## Peak fluence for the most efficient drilling pulse

A via is to be drilled by ultrashort laser pulses in a fused-silica interposer. The volume removed per unit of pulse energy depends on the peak fluence, and the task is to find the peak fluence that makes it largest.

### Model and conventions

The pulse falls at normal incidence on a flat surface. Its incident fluence at distance $r$ from the axis is

$$F(r)=F_0\,e^{-2r^2/w^2},$$

where $F_0$ is the peak fluence and $w$ the radius at which the fluence has dropped to $F_0/e^2$. Integration over the plane gives the pulse energy

$$E=\int_0^\infty F(r)\,2\pi r\,dr=\frac{\pi w^2F_0}{2}. \tag{1}$$

The local depth removed by one pulse is

$$d(r)=\begin{cases}L\ln\dfrac{F(r)}{F_t}, & F(r)>F_t,\\ 0, & F(r)\le F_t,\end{cases} \tag{2}$$

with threshold fluence $F_t$ and depth parameter $L$. Both are constants of the material model, the same for every pulse. The efficiency is $\eta=V/E$, where $V$ is the volume removed by one pulse. The abbreviation $\ell=\ln(F_0/F_t)$ is used throughout.

The numbers below belong to a model of fused silica with an assumed threshold $F_t$ of 3 J/cm² and an assumed depth parameter $L$ of 150 nm.

### A wrong attempt

**This derivation is wrong, and so is its answer.** Quantities that it gets wrong carry a tilde.

Inserting the Gaussian profile into the logarithm gives the depth $L(\ell-2r^2/w^2)$. The attempt integrates this over the irradiated area. To keep the area finite, it stops at $r=3w/2$, a circle that contains the fraction $1-e^{-9/2}$ of the pulse energy, or 98.9 %:

$$\tilde V=\int_0^{3w/2}L\left(\ell-\frac{2r^2}{w^2}\right)2\pi r\,dr. \tag{3}$$

The integral is

$$\tilde V=\pi Lw^2\left(\frac94\,\ell-\frac{81}{16}\right).$$

Division by the energy (1) gives

$$\tilde\eta=\frac{2L}{F_0}\left(\frac94\ln\frac{F_0}{F_t}-\frac{81}{16}\right). \tag{4}$$

Its derivative is

$$\frac{d\tilde\eta}{dF_0}=\frac{9L}{2F_0^2}\left(\frac{13}{4}-\ln\frac{F_0}{F_t}\right),$$

which changes from positive to negative at $\ell=13/4$. The attempt therefore concludes

$$\tilde F_0=e^{13/4}F_t,\qquad \tilde\eta_{\max}=\frac{9L}{2e^{13/4}F_t}\qquad\text{(wrong)}. \tag{5}$$

For the model material this would be a peak fluence of 77.4 J/cm² and an efficiency of 8.72 × 10⁻⁷ cm³/J.

### The symptom

Three checks expose the answer.

**The sign of the volume.** The bracket in (4) is negative for $\ell<9/4$. At $F_0=e^2F_t$, for example, the centre of the beam lies above threshold and the depth there is $2L$, yet (4) gives an efficiency of −7.61 × 10⁻⁷ cm³/J. A negative value would mean that the pulse adds material, whereas the depth law (2) is nowhere negative.

**The shape of the crater.** At the supposed optimum, the depth used at the edge of the integration area is

$$L\left(\frac{13}{4}-\frac92\right)=-\frac54L.$$

In the model material this is a raised edge 187.5 nm high, at a place where the fluence is below threshold.

**The dependence on the cutoff.** Let the integration stop at $2w$ instead of $3w/2$. The added ring receives 1.08 % of the pulse energy. Repeating the calculation with this limit moves the supposed optimum from $e^{13/4}F_t$ to $e^5F_t$, that is, from 77.4 to 445 J/cm². The cutoff is a choice made in the calculation and no property of the beam or the material, so an optimum that moves with it cannot be a result of the model.

### The faulty line

The fault is in (3). The integrand is the first branch of (2), but the range of integration includes radii at which the second branch applies. The two branches meet where $F(r)=F_t$, at the crater radius $r_c$ given by

$$r_c^2=\frac{w^2}{2}\,\ell,\qquad F_0>F_t. \tag{6}$$

For $0<\ell<9/2$ this radius is smaller than $3w/2$. In the ring $r_c<r<3w/2$ the logarithm is negative, and (3) subtracts a volume that the pulse never deposits.

The cutoff by itself does no harm in this range. If the integrand in (3) is replaced by the full law (2), the ring contributes zero and the integral gives the whole crater volume. The error at $\ell=13/4$ thus comes entirely from extending the logarithm to negative values.

### The mended derivation

For $F_0\le F_t$ no material is removed and $\eta=0$. For $F_0>F_t$ the integral ends at the crater radius:

$$V=\int_0^{r_c}L\left(\ell-\frac{2r^2}{w^2}\right)2\pi r\,dr
=\pi L\left(\ell\,r_c^2-\frac{r_c^4}{w^2}\right).$$

With (6), the two terms in the bracket are $w^2\ell^2/2$ and $w^2\ell^2/4$, so

$$V=\frac{\pi Lw^2}{4}\,\ell^2. \tag{7}$$

This volume is positive for every $F_0>F_t$ and goes to zero at threshold. Division by (1) gives

$$\eta=\frac{L}{2F_0}\left(\ln\frac{F_0}{F_t}\right)^2. \tag{8}$$

The beam radius has cancelled. The same optimum peak fluence therefore holds whether $F_0$ is changed through the pulse energy at fixed $w$ or through the focus at fixed energy.

The derivative of (8) is

$$\frac{d\eta}{dF_0}=\frac{L}{2F_0^2}\,\ell\,(2-\ell).$$

It is positive for $0<\ell<2$ and negative for $\ell>2$. The efficiency thus rises from zero at threshold to a single maximum at $\ell=2$ and falls beyond it:

$$\boxed{F_0=e^2F_t,\qquad \eta_{\max}=\frac{2L}{e^2F_t}} \tag{9}$$

At this fluence the central depth is $2L$, and (6) gives $r_c=w$: the crater edge lies at the beam radius.

The result rests on the premises stated at the start: a Gaussian profile, a flat surface for each pulse, and the depth law (2) with constant $L$ and $F_t$.

### A cutoff that hides the slip

The equality $r_c=w$ at the optimum has a consequence for checking such calculations. Let the faulty integral stop at $r=sw$, with $s$ a fixed positive number. Then

$$\tilde V_s=\pi Lw^2\left(s^2\ell-s^4\right),\qquad
\tilde\eta_s=\frac{2L}{F_0}\left(s^2\ell-s^4\right).$$

The maximum of $\tilde\eta_s$ lies at $\ell=1+s^2$ and has the value

$$\tilde\eta_{s,\max}=\frac{2L}{F_t}\,s^2e^{-(1+s^2)}. \tag{10}$$

For $s=1$ this reproduces both parts of (9), although the volume formula is wrong at other fluences. A correct final value therefore does not prove that the volume formula is correct.

The difference between the true and the faulty volume for $\ell>0$ shows why:

$$V-\tilde V_s=\pi Lw^2\left(\frac{\ell}{2}-s^2\right)^2. \tag{11}$$

It vanishes when the cutoff coincides with the crater edge, $s^2=\ell/2$, and is positive otherwise. If the cutoff lies outside the crater, the faulty integral subtracts a fictitious rim. If it lies inside, the integral omits part of the crater. Because the difference is a square, its first derivative with respect to $\ell$ also vanishes at coincidence. With $s=1$ the coincidence occurs at $\ell=2$, so the faulty efficiency curve touches the true one at its maximum.

A test at a second fluence removes the disguise. For $s=1$ and $\ell=1$ the faulty volume is zero, whereas (7) gives $\pi Lw^2/4$.

### Size of the error

For the model material, the wrong and the mended answers compare as follows.

| Quantity | Wrong attempt | Mended derivation |
|---|---:|---:|
| Optimum peak fluence (J/cm²) | 77.4 | 22.2 |
| Stated maximum efficiency (cm³/J) | 8.72 × 10⁻⁷ | 1.35 × 10⁻⁶ |
| True efficiency at the stated fluence (cm³/J) | 1.02 × 10⁻⁶ | 1.35 × 10⁻⁶ |

The wrong fluence is too high by the factor $e^{5/4}$, which is 3.49. The stated maximum efficiency is too low by 35.5 %.

These errors differ from the loss incurred by drilling at the wrong fluence. That loss follows from the true efficiency (8) at $\ell=13/4$:

$$\frac{\eta(e^{13/4}F_t)}{\eta_{\max}}=\frac{169}{64}\,e^{-5/4}.$$

The ratio is 0.757, so the pulse removes 24.3 % less volume than it could for the same energy. Within the model, removing a given volume then takes 1.32 times the minimum energy.

The mended optimum at 22.2 J/cm² and the wrong one at 77.4 J/cm² are compared on the curve of the true efficiency (8), plotted against the peak fluence for $F_t$ = 3 J/cm² and $L$ = 150 nm. The curve rises steeply from threshold to its maximum at the mended optimum and then falls much more slowly. The wrong optimum lies far down this falling side.

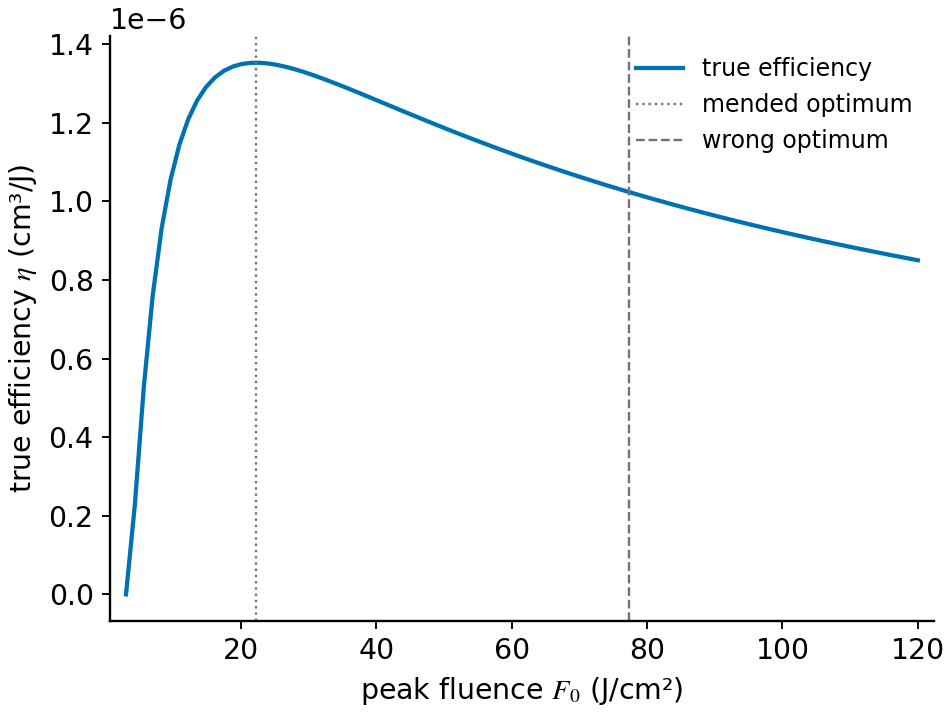

For a pulse energy of 10⁻⁵ J, equation (1) translates the two fluences into beam radii:

$$w=\sqrt{\frac{2E}{\pi F_0}}.$$

The wrong answer calls for a radius of 2.87 µm, the mended one for 5.36 µm. The corresponding crater volumes from (7) are 10.2 µm³ and 13.5 µm³. At fixed pulse energy, the remedy is to widen the beam by the factor $e^{5/8}$, which lowers the peak fluence to $e^2F_t$.